RETENTION SHIFT AFTER UNIFORMLY DISTRIBUTED CYCLING: SOLUTION KEY

PROBLEM

A data block in an embedded flash memory is updated at a constant rate for a time tc and is then stored, without further updates, for a time tR. The updates create trapped electrons in the tunnel oxide. Their release during storage lowers the threshold voltage of the cells.

(a) Find the shift caused by charge of one age.
(b) Find the shift ΔV after uniform cycling.
(c) Confirm the result by a second route.
(d) Find the single delay that replaces the cycling period when tR ≫ tc.
(e) Find the equivalent delay for any tR.
(f) Evaluate ΔV for 10 years of updates and 1 year of storage.

PREMISES AND CONVENTIONS

P1. The age s of a trapped charge is the time from its creation to the start of storage. Charge from the first update has age tc, and charge from the end of the updates has age 0.

P2. Each trap empties by first-order emission with its own time constant τ. Charge of age s has therefore survived to the start of storage with probability exp(−s/τ), and to the end of storage with probability exp(−(s + tR)/τ). Released electrons are not trapped again.

P3. The emission times are spread evenly on a logarithmic scale. If all the damage were created at one moment, its initial contribution to the threshold voltage would be K d(ln τ) = K dτ/τ from traps between τ and τ + dτ. The range of τ is idealised as 0 to ∞. K is a voltage.

P4. Damage is created continuously and at a constant rate. The part created between ages s and s + ds is the fraction ds/tc of the whole, with the same spread of τ.

P5. Contributions to the threshold voltage add. Temperature and emission times are the same during cycling and storage, and later updates do not disturb the charge already trapped.

P6. The last write sets the threshold voltage to its target at the start of storage. The shift is counted from that moment, and ΔV > 0 denotes a fall of the threshold voltage. ΔV is the part of the fall that comes from release of the cycling-induced charge.

The symbol ln is the natural logarithm, e is its base, and x = tR/tc.

SOLUTION (a): CHARGE OF ONE AGE

Suppose first that all the damage has the same age s > 0. By P2 and P3, the voltage lost during storage is the contribution present at its start minus the contribution present at its end:

G(s, tR) = K ∫₀^∞ [exp(−s/τ) − exp(−(s + tR)/τ)] dτ/τ.

Substitute u = 1/τ. Then dτ/τ = −du/u, and the reversal of the limits removes the minus sign:

G(s, tR) = K ∫₀^∞ [exp(−su) − exp(−(s + tR)u)] du/u.

The integral converges. For u → 0 the bracket tends to zero as tR·u, which cancels the factor 1/u, and for u → ∞ both exponentials decay.

Differentiate with respect to tR. The differentiated integrand is exp(−(s + tR)u), which for every tR ≥ 0 is bounded by the integrable function exp(−su). Differentiation under the integral sign is therefore allowed:

∂G/∂tR = K ∫₀^∞ exp(−(s + tR)u) du = K/(s + tR).

Since G(s, 0) = 0, integration from 0 to tR gives

G(s, tR) = K ln[(s + tR)/s].   (1)

K is thus the shift per unit increase of ln(s + tR). Equation (1) decreases with s, so older charge relaxes less during the same storage time.

SOLUTION (b): UNIFORM CYCLING

By P4 and P5, the shift is the average of (1) over ages spread uniformly between 0 and tc:

ΔV = (K/tc) ∫₀^tc ln[(s + tR)/s] ds.   (2)

An antiderivative of the integrand is

A(s) = (s + tR) ln(s + tR) − s ln s.

To verify this, differentiate:

dA/ds = ln(s + tR) + 1 − ln s − 1 = ln[(s + tR)/s].

The integrand diverges at s = 0, so the lower limit is taken as a limit from above. Since s ln s → 0 for s → 0, A(s) → tR ln tR, and the integral converges. The upper limit gives

A(tc) = (tc + tR) ln(tc + tR) − tc ln tc.

The integral in (2) is therefore

(tc + tR) ln(tc + tR) − tc ln tc − tR ln tR.

Split the first term into its parts with tc and tR, and join each part to the matching logarithm:

tc ln[(tc + tR)/tc] + tR ln[(tc + tR)/tR].

Division by tc and multiplication by K give the result:

ΔV = K [ln(1 + tR/tc) + (tR/tc) ln(1 + tc/tR)].   (3)

In terms of x = tR/tc,

ΔV = K f(x), with f(x) = ln(1 + x) + x ln(1 + 1/x).   (4)

Growth with storage time. Differentiate f term by term:

f′(x) = 1/(1 + x) + ln(1 + 1/x) + x [1/(1 + x) − 1/x]
      = ln(1 + 1/x),

because 1/(1 + x) + x/(1 + x) − 1 = 0. The derivative is positive, so the shift grows throughout storage. It also falls as x rises, so the shift grows ever more slowly on a linear time scale.

SOLUTION (c): SECOND ROUTE, TRAP BY TRAP

The same shift can be found by summing over ages first and over emission times afterwards. For traps with time constant τ, the contribution per unit ln τ that is left at the start of storage is

(K/tc) ∫₀^tc exp(−s/τ) ds = K (τ/tc) [1 − exp(−tc/τ)].

Storage releases the fraction 1 − exp(−tR/τ) of it. Multiply the two factors and integrate over dτ/τ. The factor τ cancels:

ΔV = (K/tc) ∫₀^∞ [1 − exp(−tc/τ)] [1 − exp(−tR/τ)] dτ.   (5)

The order of the two integrations may be exchanged because the integrand is nowhere negative. Equations (5) and (3) are therefore equal.

Equation (5) exposes a symmetry: the product tc ΔV/K is unchanged when tc and tR are exchanged. Equation (3) passes this check, since

tc ΔV/K = tc ln(1 + tR/tc) + tR ln(1 + tc/tR),

and the exchange turns each term into the other.

SOLUTION (d): LONG STORAGE AND THE DELAY tc/e

Write ln(1 + x) = ln x + ln(1 + 1/x) in (4):

f(x) = ln x + (1 + x) ln(1 + 1/x).

For x > 1 the logarithm has the series ln(1 + 1/x) = 1/x − 1/(2x²) + 1/(3x³) − … Multiplication by 1 + x gives

(1 + x) ln(1 + 1/x) = 1 + 1/x − 1/(2x) + O(1/x²) = 1 + 1/(2x) + O(1/x²).

Hence

f(x) = ln x + 1 + 1/(2x) + O(1/x²).   (6)

For tR ≫ tc the leading terms are

ΔV ≈ K [ln(tR/tc) + 1] = K ln[tR/(tc/e)].   (7)

Compare this with damage created all at once, a delay td before storage. By (1) with s = td, its shift is K ln(1 + tR/td). With td = tc/e this becomes

K ln(1 + ex) = K [ln x + 1 + 1/(ex) + O(1/x²)].   (8)

Equations (6) and (8) share the terms ln x + 1, and their difference tends to zero as

K (1/2 − 1/e)/x.

In the limit tR/tc → ∞, uniform cycling over tc is therefore equivalent to one damaging event followed by the delay tc/e.

Meaning of the delay. The average of ln s over the uniform ages is

m = (1/tc) ∫₀^tc ln s ds = ln tc − 1 = ln(tc/e).

The delay tc/e is thus the geometric mean of the ages. It appears at long storage because (1) then becomes K(ln tR − ln s) for nearly all ages, and its average contains the average of ln s.

SOLUTION (e): EQUIVALENT DELAY FOR ANY STORAGE TIME

A bound. Write w = ln s and regard the relaxation of one age, divided by K, as a function of w:

h(w) = ln[1 + tR exp(−w)].

Its derivatives are

h′(w) = −tR/[exp(w) + tR],
h″(w) = tR exp(w)/[exp(w) + tR]² > 0.

The curve h(w) is strictly convex, so it lies above its tangent at w = m except at the point of contact:

h(w) ≥ h(m) + h′(m)(w − m).

Average both sides over the ages. The average of w − m is zero, and the average of h(w) is f(x) by (2) and (4). The ages are not all equal, so the inequality is strict:

f(x) > h(m) = ln(1 + ex).   (9)

At every finite storage time, the delay tc/e therefore underestimates the shift.

The equivalent delay. Define td by the requirement that a single damaging event gives the shift (3):

ln(1 + tR/td) = f(x).

Exponentiation gives 1 + tR/td = exp f(x) = (1 + x)(1 + 1/x)^x, and hence

td = tR / [(1 + x)(1 + 1/x)^x − 1].   (10)

By (9), td < tc/e. For x → ∞, equation (6) gives exp f(x) ≈ ex, so td → tc/e, in agreement with part (d).

Short storage. For x → 0, ln(1 + x) = x + O(x²), and

x ln(1 + 1/x) = x ln(1 + x) − x ln x = x ln(1/x) + O(x²).

Therefore

ΔV ≈ K x [1 + ln(1/x)] for tR ≪ tc.   (11)

Since f(x) → 0 in this limit, exp f(x) − 1 may be replaced by f(x) to leading order. The equivalent delay then tends to tc/[1 + ln(1/x)], which depends on the storage time.

The ratio x = tR/tc is varied on a logarithmic axis, and the curve shows the equivalent delay (10) in units of tc, which depends on no other parameter. The delay rises with storage time and approaches the limit tc/e from below. At tR = tc it has reached 91 % of this limit, while for short storage it lies far below it.

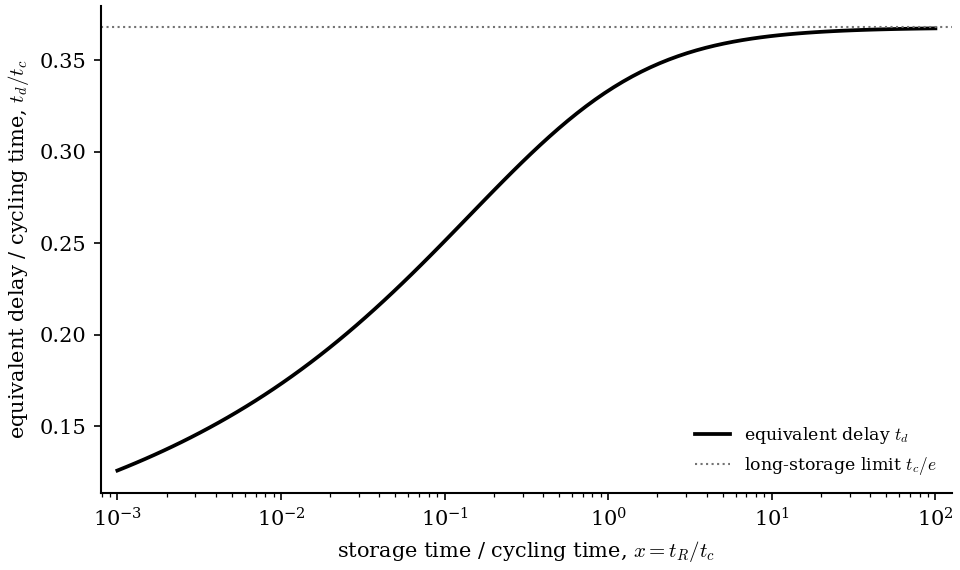

SOLUTION (f): NUMERICAL ILLUSTRATION

Data: tc = 10 years and tR = 1 year. For the model cell, K = 50 mV is assumed. The voltages below are results of this model.

Choice of formula. The ratio is x = tR/tc = 0.1. Storage is shorter than the cycling period, so the premise tR ≫ tc of (7) is not met, and the full result (3) must be used.

First term: ln(1 + x) = 0.0953.
Second term: x ln(1 + 1/x) = 0.240.
Sum: f(x) = 0.335.

Shift: ΔV = K f(x) = 16.8 mV.

Equivalent delay. Equation (10) gives td = 2.51 years, whereas tc/e = 3.68 years. Use of tc/e in the single-event formula would give K ln(1 + ex) = 12.0 mV, which is 28 % below the result of (3), on the side required by (9).

The logarithm in (7) must not be used here at all. It would give −65.1 mV, a negative value, although every contribution to (2) is positive.

Origin of the shift. The integral in (2), taken over the ages from 0 to tR, follows from the antiderivative A(s):

∫₀^tR ln[(s + tR)/s] ds = 2tR ln(2tR) − 2tR ln tR = 2tR ln 2.

Charge created during the last 1 year before storage therefore contributes

2Kx ln 2 = 6.93 mV.

This part is 10 % of the created damage, but it supplies 41 % of the shift.

Answer: after 10 years of uniform updates, release of the cycling-induced charge during 1 year of storage lowers the threshold voltage of the model cell by 16.8 mV.